Problem 1. The equilibrium condition in mole fractions

Lecturer: Silicon tetrachloride is turned back into trichlorosilane by the reaction

3 SiCl₄(g) + 2 H₂(g) + Si(s) ⇌ 4 SiHCl₃(g).

Take ideal gases, a fixed temperature, pure solid silicon in excess with activity 1, and no other reaction. Let P be the total pressure, P° = 1 bar the standard pressure and p = P/P°. The equilibrium mole fractions in the gas are y for SiHCl₃, yₛ for SiCl₄ and yₕ for H₂. Express the equilibrium condition through p and these three fractions.

Solution 1

Student: Silicon is a reactant and supplies one of every four silicon atoms in the product. Why may I leave it out of the quotient?

Lecturer: The equilibrium constant K is a quotient of activities, and the activity of the solid was set to 1. As long as some solid remains, its amount does not enter. Each gas has the activity "mole fraction times p", so

K = (y p)⁴ / [(yₛ p)³ (yₕ p)²] = y⁴ / (yₛ³ yₕ² p).

Solved for the product, this is

y⁴ = K p yₛ³ yₕ².   (1)

Student: I could have written the reaction with half the coefficients. Would that change the power of the pressure?

Lecturer: With half the coefficients the constant is K′ = y² / (yₛ^(3/2) yₕ p^(1/2)), which is the square root of K. Squaring it gives (1) again. The value of the constant depends on how the reaction is written, but the relation between y and p does not.

Problem 2. From the feed to the equilibrium gas

Lecturer: Feed one mole of gas containing s moles of SiCl₄, h moles of H₂ and d moles of nitrogen, with s and h positive and no SiHCl₃. Nitrogen is taken as inert. Write r = s + h = 1 − d for the reactive part of the feed. Let the reaction as written proceed ξ times per mole of feed. Find the condition for ξ, and show that it has one physical solution.

Solution 2

Student: The solid adds silicon to the gas. Does the number of gas moles then grow?

Lecturer: Count molecules instead of silicon atoms. Five gas molecules disappear and four appear. The amounts at equilibrium are

SiCl₄: s − 3ξ
H₂: h − 2ξ
SiHCl₃: 4ξ
N₂: d

Their sum is s + h + d − ξ = 1 − ξ. The product mole fraction is therefore

y = 4ξ / (1 − ξ).

Put the fractions into (1). The left side carries (1 − ξ)⁴ in its denominator and the right side (1 − ξ)⁵. Multiplying by (1 − ξ)⁵ leaves

256 ξ⁴ (1 − ξ) = K p (s − 3ξ)³ (h − 2ξ)².   (2)

Student: That is a fifth-degree equation. What stops it from having several acceptable roots?

Lecturer: No amount may be negative, so 3ξ ≤ s and 2ξ ≤ h. Adding these gives 5ξ ≤ r ≤ 1, hence ξ ≤ 1/5. The derivative of ξ⁴(1 − ξ) is ξ³(4 − 5ξ), which is positive for 0 < ξ ≤ 1/5. So the left side of (2) rises from zero. The right side starts at a positive value and falls to zero when the first reactant runs out. The two sides cross once.

Student: And a larger ξ means a larger y, even though the total amount of gas shrinks?

Lecturer: Yes. The numerator of 4ξ/(1 − ξ) grows and its denominator falls, so y increases with ξ.

Problem 3. The pressure law at small conversion

Lecturer: Keep s and h fixed and let K p become small. Find the leading form of y and its dependence on the total pressure.

Solution 3

Student: I would cross out 3ξ beside s and 2ξ beside h. What justifies that before I know ξ?

Lecturer: Rescale the unknown. Set q = (K p)^(1/4) and ξ = q z. The fourth root of (2), divided by q, is

4z (1 − qz)^(1/4) = (s − 3qz)^(3/4) (h − 2qz)^(1/2).

The right side is at most s^(3/4) h^(1/2). On the left, 1 − qz is at least 4/5, because ξ ≤ 1/5. Hence z stays bounded while q goes to zero, and ξ = qz goes to zero too. In that limit

4z → s^(3/4) h^(1/2).

Since y = 4qz/(1 − qz), the leading form is

y ≈ (K p)^(1/4) s^(3/4) h^(1/2).   (3)

At fixed temperature and feed, y is proportional to P^(1/4).

Student: Five gas molecules become four, and (1) contains p to the first power. Why is y not simply proportional to P?

Lecturer: The first power of p belongs to y⁴. Four product molecules share one power of pressure, so each mole fraction gets a quarter of it. Doubling the pressure multiplies y by 2^(1/4) = 1.19. Doubling y takes 2⁴ = 16 times the pressure.

Student: What if I follow the partial pressure of SiHCl₃ instead?

Lecturer: The partial pressure is yP, which brings one more factor P. It scales as P^(5/4). The quarter power belongs to the mole fraction.

Problem 4. The best hydrogen ratio at small conversion

Lecturer: Keep K, p and r fixed. Divide the reactive part of the feed between SiCl₄ and H₂ so that y in (3) is greatest.

Solution 4

Student: Hydrogen has the smaller exponent in (3). Should I then use as little of it as possible?

Lecturer: With h = 0 the product in (3) vanishes, and with s = 0 it vanishes as well. The maximum lies between. Because y⁴ is proportional to s³h², put s = r − h and maximize

L(h) = 3 ln(r − h) + 2 ln h.

Its derivative is

L′(h) = −3/(r − h) + 2/h.

Setting this to zero gives 2(r − h) = 3h, so

h = 2r/5,   s = 3r/5,   H₂:SiCl₄ = 2:3.

The second derivative, −3/(r − h)² − 2/h², is negative throughout 0 < h < r. The stationary point is therefore the one maximum. There s³h² = (3/5)³ (2/5)² r⁵, and

y(best) ≈ (K p)^(1/4) (3/5)^(3/4) (2/5)^(1/2) r^(5/4).   (4)

Student: Suppose I feed equal moles because that is easier to set. What do I lose?

Lecturer: Put s = h = r/2 into (3) and divide by (4). The quotient is 0.975, independent of r, K and p. A feed with H₂:SiCl₄ = 2:1 gives 0.831 of the best mole fraction.

Student: But I am recycling SiCl₄. Extra hydrogen should make a larger share of it react, so why is 2:3 called best?

Lecturer: That share is a different target. It equals X = 3ξ/s. At small conversion ξ ≈ y/4, and (3) gives

X ≈ (3/4)(K p)^(1/4) s^(−1/4) h^(1/2).

With s = r − h, both s^(−1/4) and h^(1/2) rise as h rises. Going from 2:3 to 2:1 multiplies X by 1.50, while y falls by the factor just found. The ratio 2:3 maximizes the SiHCl₃ mole fraction in the gas. It does not maximize the converted share of the SiCl₄.

Problem 5. What survives at larger conversion

Lecturer: Drop the assumption of small conversion and return to (2). Decide whether the ratio 2:3 and the power 1/4 still hold.

Solution 5

Student: Why should the optimum for an almost unreacted gas remain the optimum?

Lecturer: Compare different feeds at the same ξ. The remaining reactants add up to

(s − 3ξ) + (h − 2ξ) = r − 5ξ,

which does not depend on how r was divided. By the argument of Problem 4, the right side of (2) is then greatest when

(h − 2ξ):(s − 3ξ) = 2:3.

This means 3h − 6ξ = 2s − 6ξ, so 3h = 2s. The extent cancels, and the feed ratio is again 2:3.

Student: You fixed ξ, but every feed settles at its own ξ.

Lecturer: Take any other feed with the same r and call its equilibrium extent ξ₁. Both its reactants are still present, so 5ξ₁ < r, and the 2:3 feed can also reach ξ₁. At ξ₁ the 2:3 feed has the same left side of (2) and a larger right side. By Problem 2 its crossing lies at a larger ξ, and so at a larger y. Within the stated model, the ratio 2:3 is best at every conversion.

Student: Give me a case where the conversion is not small.

Lecturer: Take a model gas without nitrogen and with an assumed value K p = 1. Solving (2) gives these mole fractions of SiHCl₃:

H₂:SiCl₄ = 1:2 → y = 0.2788
H₂:SiCl₄ = 2:3 → y = 0.2840
H₂:SiCl₄ = 1:1 → y = 0.2738

The middle line is the largest, and 33.1 percent of its SiCl₄ has reacted.

The plot below shows y from (2) against the hydrogen fraction h of a nitrogen-free feed, with K p held at 1, 0.1 and 0.01. The curves differ in height, but each has its maximum at h = 2/5, which is the ratio 2:3.

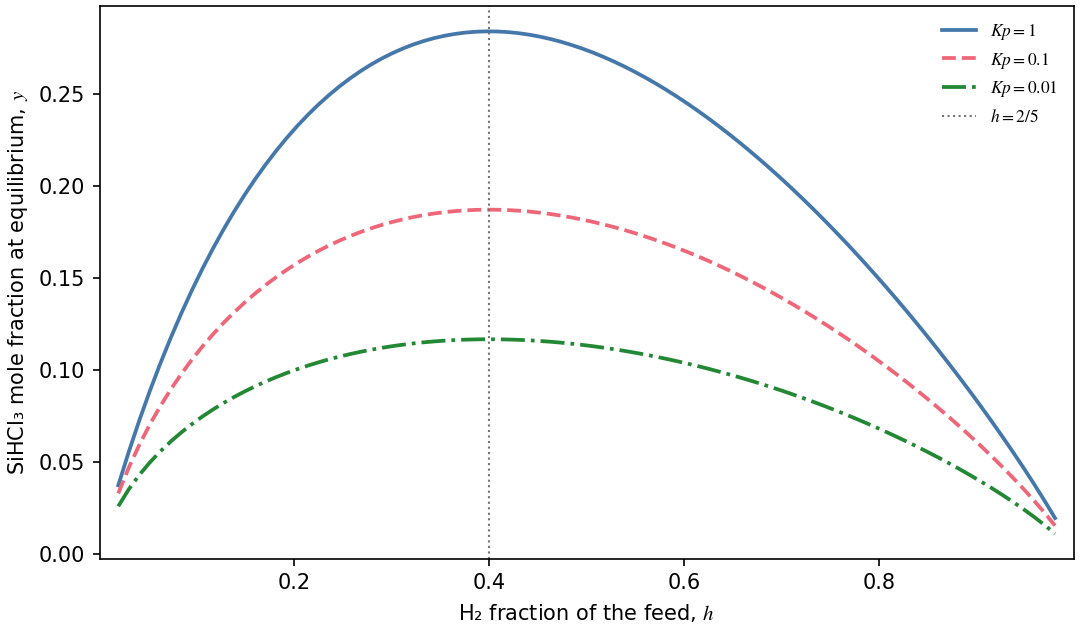

Student: Does the quarter power survive as well?

Lecturer: Test it with the local exponent n = d ln y / d ln P at fixed temperature and feed. For the 2:3 feed let u = r/5, so that s = 3u and h = 2u. Equation (2) becomes

256 ξ⁴ (1 − ξ) = 3³ · 2² K p (u − ξ)⁵.

Taking logarithms and differentiating gives

d ln p/dξ = 4/ξ − 1/(1 − ξ) + 5/(u − ξ).

From y = 4ξ/(1 − ξ) follows

d ln y/dξ = 1/ξ + 1/(1 − ξ) = 1/[ξ(1 − ξ)].

Dividing the first by the second yields

1/n = 4 − 5ξ + 5ξ(1 − ξ)/(u − ξ) = 4 + 5ξ(1 − u)/(u − ξ).   (5)

Since u ≤ 1/5, the last term is positive for every ξ between 0 and u. Hence n is below 1/4 at finite conversion and approaches 1/4 as ξ goes to zero. In the model case with the 2:3 feed, n = 0.167. The best ratio does not need small conversion, but the quarter-power law does.

Problem 6. A feed diluted with nitrogen

Lecturer: Now let the feed contain 20 mole percent nitrogen at a fixed total pressure of 4 bar. For the numerical part use a model equilibrium constant with the assumed value K = 10⁻⁶. Find the best feed, the change in y caused by the nitrogen, and the total pressure that would undo this change.

Solution 6

Student: Nitrogen lowers the partial pressures of both reactants. Should I add hydrogen to make up for it?

Lecturer: The ratio found in Problems 4 and 5 does not contain r. Nitrogen reduces r, and the remaining part is still divided 2:3. With r = 0.80 the best feed is

H₂: 32 mole percent
SiCl₄: 48 mole percent
N₂: 20 mole percent

Student: Then y should fall by the same 20 percent, because that much of the feed is idle.

Lecturer: Equation (4) contains r^(5/4), not r. At fixed total pressure

y(diluted)/y(undiluted) ≈ r^(5/4) = 0.757,

a loss of 24.3 percent. Split the factor into r · r^(1/4). The first factor is the dilution of the gas by nitrogen. The second is the quarter-power law applied to the reactants, whose combined pressure in the feed has dropped from P to rP.

Student: So if I count SiHCl₃ in the gas without its nitrogen, only the second factor remains?

Lecturer: At small conversion, yes. The nitrogen-free part of the gas is then r, and y/r carries the factor r^(1/4) = 0.946 relative to the undiluted case.

Student: Put in the numbers, and do not rely on the small-conversion formula alone.

Lecturer: Equation (4) gives y ≈ 1.93 percent without nitrogen and y ≈ 1.46 percent with it. Solving (2) for the same two feeds gives 1.88 percent and 1.42 percent. For the diluted feed, the short formula lies 2.4 percent above the solution of (2), relative to that solution. The local exponent from (5) is 0.244, compared with 1/4 in the limit.

Student: Could a modest increase in pressure recover the loss?

Lecturer: Equation (4) depends on pressure and dilution through p^(1/4) r^(5/4), which is (p r⁵)^(1/4). To keep y unchanged, p r⁵ must keep its undiluted value. The pressure must therefore rise by the factor

r⁻⁵ = 3.05,

from 4 bar to 12.2 bar. Solving (2) for the diluted feed at the higher pressure gives y = 1.87 percent, beside 1.88 percent for the undiluted feed at the original pressure.

Student: Why a fifth power, when the pressure law has only a fourth root?

Lecturer: The fourth root acts on both quantities and cancels from the comparison. What remains is s³h², which contains five reactant factors, each proportional to r, against a single power of p. For the nitrogen-diluted feed, the result is therefore H₂:SiCl₄ = 2:3, with y ∝ P^(1/4) r^(5/4) at small conversion.